Greenwood error of the censored survival estimate

1. Premises and notation

N devices are shipped at different dates and examined at one common analysis date. Age is counted from shipment. The follow-up age c_i of device i is the analysis date minus its ship date.

Age grid: 0 = t_0 < t_1 < … < t_K. Interval j is t_(j−1) < age ≤ t_j. A failure inside interval j is recorded at t_j. Every c_i is one of the grid ages t_1, …, t_K, so a device is followed through whole intervals.

Premises:
(P1) Ship dates, and hence the c_i, are fixed numbers.
(P2) The lifetimes of the N devices are independent and have one common distribution, whatever the ship date.
(P3) Every failure up to c_i is reported with its interval. A device without a report has survived to c_i. A failed device is not replaced.

The common distribution enters through the interval failure probabilities

h_j = P(failure in interval j | survival past t_(j−1)).

No relation between h_1, …, h_K is assumed. This freedom makes the estimate nonparametric on the grid. The multiplication rule for conditional probabilities gives the survival probability past t_k:

S_k = P(lifetime > t_k) = Π(j=1..k) (1 − h_j), S_0 = 1.

Two indicators describe device i:
Y_ij = 1 if c_i ≥ t_j and the device survived past t_(j−1); otherwise Y_ij = 0.
X_ij = 1 if the device fails in interval j; otherwise X_ij = 0.

Counts:
n_j = Σ_i Y_ij, the devices at risk in interval j;
d_j = Σ_i Y_ij X_ij, the failures among them;
w_j, the unfailed devices with c_i = t_j, which leave observation at t_j.

Hence n_(j+1) = n_j − d_j − w_j. A device with c_i = t_j that survived past t_(j−1) belongs to n_j and not to n_(j+1).

Target: estimate S_k from the counts, and find the large-sample variance of the estimate. Here "large-sample variance" means the variance of the limiting normal law of √N (Ŝ_k − S_k), divided by N.

2. Likelihood

A device that fails in interval m ≤ K, within its follow-up, has probability

h_m Π(j<m) (1 − h_j).

A device that is unfailed at c_i = t_m has probability

Π(j≤m) (1 − h_j).

Both cases are covered by one expression: each interval at risk contributes h_j if the device fails there and 1 − h_j if it does not. By P2 the device probabilities multiply. Collecting equal factors,

L = Π_j h_j^(d_j) (1 − h_j)^(n_j − d_j).

By P1 the ship dates add no factor.

3. Maximum

The logarithm separates into one term for each interval:

ln L = Σ_j [d_j ln h_j + (n_j − d_j) ln(1 − h_j)].

For 0 < h_j < 1,

∂ ln L/∂h_j = d_j/h_j − (n_j − d_j)/(1 − h_j)
= (d_j − n_j h_j)/[h_j (1 − h_j)].

Take n_j > 0. The derivative is positive for h_j < d_j/n_j and negative for h_j > d_j/n_j. The maximum is therefore at

ĥ_j = d_j/n_j.

The sign argument also covers the ends: for d_j = 0 the term falls throughout the interval and the maximum is at 0; for d_j = n_j it rises throughout and the maximum is at 1.

The likelihood estimate of S_k is its value at the maximising probabilities:

Ŝ_k = Π(j=1..k) (1 − d_j/n_j). (A)

4. Large-sample premises

Keep the grid and k fixed and let N → ∞. Further premises, for every j ≤ k:
(P4) 0 < h_j < 1.
(P5) The share of devices with c_i ≥ t_j tends to a limit g_j > 0.

P5 says that the number of devices followed to t_k grows in proportion to N.

A device with c_i ≥ t_j is at risk in interval j with probability S_(j−1); a device with c_i < t_j is never at risk there. The mean of n_j/N therefore tends to

π_j = g_j S_(j−1) > 0.

Since n_j is a sum of N independent indicators, each of variance at most 1/4, the variance of n_j/N is at most 1/(4N). Chebyshev's inequality then gives n_j/N → π_j in probability.

5. Error of one interval probability

Define for each device

U_ij = Y_ij (X_ij − h_j).

Summing over devices gives Σ_i U_ij = d_j − n_j h_j, so

ĥ_j − h_j = (1/n_j) Σ_i U_ij. (B)

Mean. Given Y_ij = 1, the indicator X_ij equals 1 with probability h_j. This uses P1 and P2: the ship date does not alter the failure probability. Hence E[U_ij] = 0.

Variance. Given Y_ij = 1, the variance of X_ij is h_j(1 − h_j). Hence

E[U_ij²] = P(Y_ij = 1) h_j (1 − h_j).

Averaged over the N devices, this tends to π_j h_j (1 − h_j).

Covariance between intervals. Take l < j. If Y_ij = 0, then U_ij = 0. If Y_ij = 1, the device was at risk in interval l and survived it, so Y_il = 1, X_il = 0 and U_il = −h_l. In both cases

U_il U_ij = −h_l U_ij.

Its mean is −h_l E[U_ij] = 0. The errors of different intervals are therefore uncorrelated at the device level, although the same devices pass through several intervals.

6. Joint normal limit

Choose constants λ_1, …, λ_k, not all zero, and form

Z_i = Σ(j≤k) λ_j U_ij.

The Z_i are independent, have mean zero and satisfy |Z_i| ≤ Σ_j |λ_j|, because |U_ij| ≤ 1. By step 5 their average variance tends to

Σ_j λ_j² π_j h_j (1 − h_j) > 0.

The total variance grows in proportion to N while each summand stays bounded. Lindeberg's condition holds, and N^(−1/2) Σ_i Z_i has a normal limit with the variance just given. Since this is true for every choice of the λ_j, the Cramér–Wold theorem gives a joint normal limit for the sums N^(−1/2) Σ_i U_ij. Its covariances vanish, so its components are independent.

Equation (B) can be written

√N (ĥ_j − h_j) = (N/n_j) · N^(−1/2) Σ_i U_ij.

The first factor tends to 1/π_j in probability. Slutsky's theorem therefore gives independent normal limits with mean zero and variances

(1/π_j²) π_j h_j (1 − h_j) = h_j (1 − h_j)/π_j. (C)

7. From interval probabilities to survival

S_k is a differentiable function of h_1, …, h_k. One factor of the product depends on h_j, so

∂S_k/∂h_j = −Π(l≤k, l≠j) (1 − h_l) = −S_k/(1 − h_j).

To first order,

Ŝ_k − S_k ≈ −S_k Σ(j≤k) (ĥ_j − h_j)/(1 − h_j).

The remainder is of second order in the errors ĥ_j − h_j. These are of order N^(−1/2), so the remainder multiplied by √N tends to zero in probability. This is the delta method. With the independent limits (C), √N (Ŝ_k − S_k) tends to a normal law of mean zero and variance

σ_k² = S_k² Σ(j≤k) [1/(1 − h_j)²] · h_j (1 − h_j)/π_j
= S_k² Σ(j≤k) h_j/[π_j (1 − h_j)]. (D)

The large-sample variance of Ŝ_k is σ_k²/N.

8. Estimate from the counts

Replace S_k by Ŝ_k, h_j by d_j/n_j and π_j by n_j/N. Each replacement converges in probability to the quantity it replaces. One term of (D), divided by N, becomes

(1/N) · (d_j/n_j) / [(n_j/N)(1 − d_j/n_j)]
= (d_j/n_j) / (n_j − d_j)
= d_j/[n_j (n_j − d_j)].

With the abbreviation

Q_k = Σ(j≤k) d_j/[n_j (n_j − d_j)],

the result is Greenwood's formula:

Var(Ŝ_k) ≈ Ŝ_k² Q_k, standard error s_k = Ŝ_k √Q_k. (E)

It requires n_j > d_j for every j ≤ k. Under P4 and P5 the probability of this tends to 1. The right side of (E), multiplied by N, is a continuous function of the replaced quantities near their limits, so it tends to σ_k² in probability. By Slutsky's theorem, (Ŝ_k − S_k)/s_k tends to a standard normal variable.

9. Consequences

No device leaves unfailed before t_k. Then n_(j+1) = n_j − d_j for j < k, n_1 = N, and the product (A) telescopes to Ŝ_k = (n_k − d_k)/N. Each term of Q_k is a difference,

d_j/[n_j (n_j − d_j)] = 1/(n_j − d_j) − 1/n_j,

and the sum telescopes too:

Q_k = 1/(N Ŝ_k) − 1/N.

Therefore Ŝ_k² Q_k = Ŝ_k (1 − Ŝ_k)/N, the binomial variance estimate.

Survival from one age to a later one. For l < k,

Ŝ_k/Ŝ_l = Π(l<j≤k) (1 − d_j/n_j).

This is a product of the same form over fewer intervals. Steps 7 and 8 apply to it with the sum restricted to l < j ≤ k. Its standard error is (Ŝ_k/Ŝ_l) √(Q_k − Q_l).

Confidence limits inside 0 and 1. Let 0 < Ŝ_k < 1 and put Ĥ = −ln Ŝ_k. Since

d ln(−ln S)/dS = 1/(S ln S),

the delta method gives ln Ĥ the standard error

Ŝ_k √Q_k / |Ŝ_k ln Ŝ_k| = √Q_k/Ĥ.

Let z be the number for which a standard normal variable lies between −z and z with the chosen confidence, erf(z/√2) = confidence. The limits for −ln S_k are

H_low = Ĥ exp(−z √Q_k/Ĥ), H_high = Ĥ exp(+z √Q_k/Ĥ).

Both are positive, so the limits 1 − exp(−H_low) and 1 − exp(−H_high) for the failure probability lie between 0 and 1.

10. Illustration: field returns of microcontrollers

Four shipments of one microcontroller type are examined at one date. The counts are invented for this model fleet, and P1 to P3 are taken to hold. Returns are grouped by age in intervals ending at 6, 12, 18 and 24 months.

Shipment | devices | follow-up in months | returns in successive age intervals
A | 4000 | 24 | 5, 4, 5, 6
B | 5000 | 18 | 6, 6, 5
C | 6000 | 12 | 8, 6
D | 5000 | 6 | 5

Adding the shipments at equal age, not at equal calendar date, gives the counts at risk. After the first interval, for example, the 4995 unfailed devices of shipment D leave observation, and

n_2 = 20000 − 24 − 4995 = 14981.

Equations (A) and (E) then give:

Age in months | n_j | d_j | w_j | Ŝ_j | Q_j | s_j
6 | 20000 | 24 | 4995 | 0.99880 | 6.01 × 10⁻⁸ | 0.00024
12 | 14981 | 16 | 5986 | 0.99773 | 1.31 × 10⁻⁷ | 0.00036
18 | 8979 | 10 | 4983 | 0.99662 | 2.56 × 10⁻⁷ | 0.00050
24 | 3986 | 6 | 3980 | 0.99512 | 6.34 × 10⁻⁷ | 0.00079

The estimated failure probability up to 24 months is 0.488 %, with a standard error of 0.0792 percentage points. At 95 % confidence z = 1.96, and the limits of step 9 are 0.355 % and 0.671 %.

Dividing all returns by all shipped devices would give 0.280 %. This is lower than the censored estimate, because it counts the unfailed devices of shipments B, C and D as survivors to 24 months, an age to which they were not followed.

The plot below shows both failure estimates against age for the counts of this fleet, with the 95 % confidence limits of the censored estimate at the grid ages; the straight lines only join the values at these ages. The two estimates agree up to 6 months and then separate. At 24 months the fraction of all shipped devices lies below the lower confidence limit.

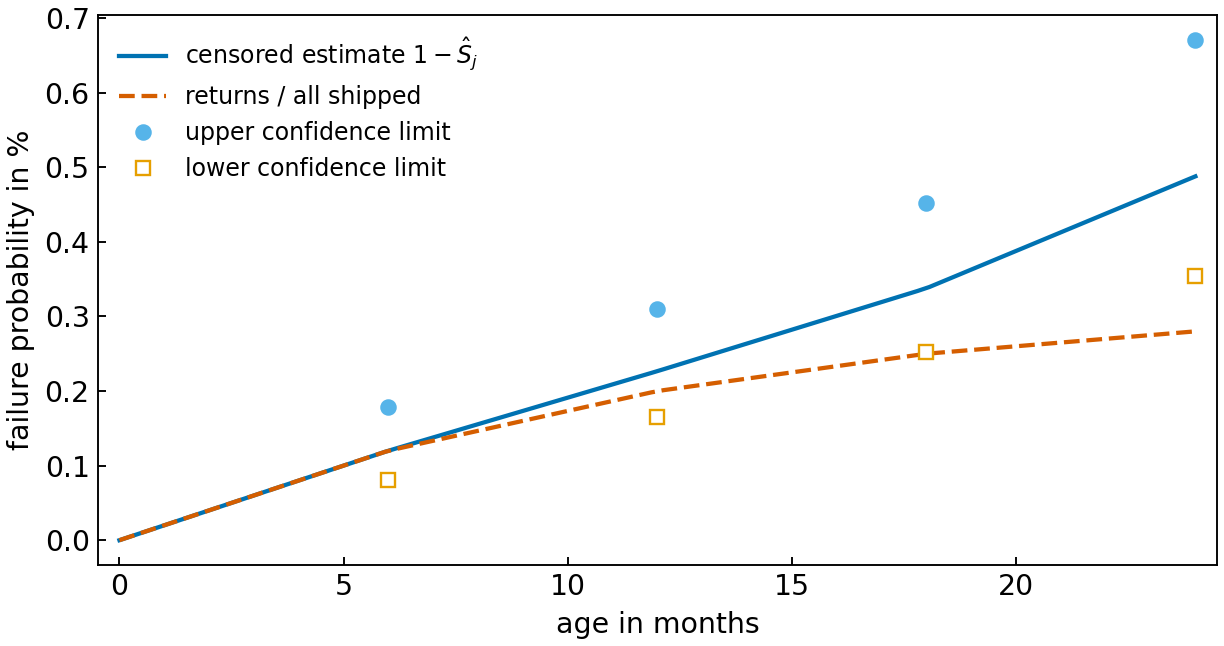

Shipment A alone has no censoring before 24 months. Its failure fraction is 0.500 %, with a binomial standard error of 0.112 percentage points. The combined estimate has the smaller standard error: the younger shipments add devices at risk in the first three intervals. In the last interval shipment A stands alone, and that interval contributes the share (Q_4 − Q_3)/Q_4 = 59.7 % of the estimated variance.

For a device that has survived 12 months, the estimated probability of failure by 24 months is 0.262 %, with a standard error of 0.0707 percentage points.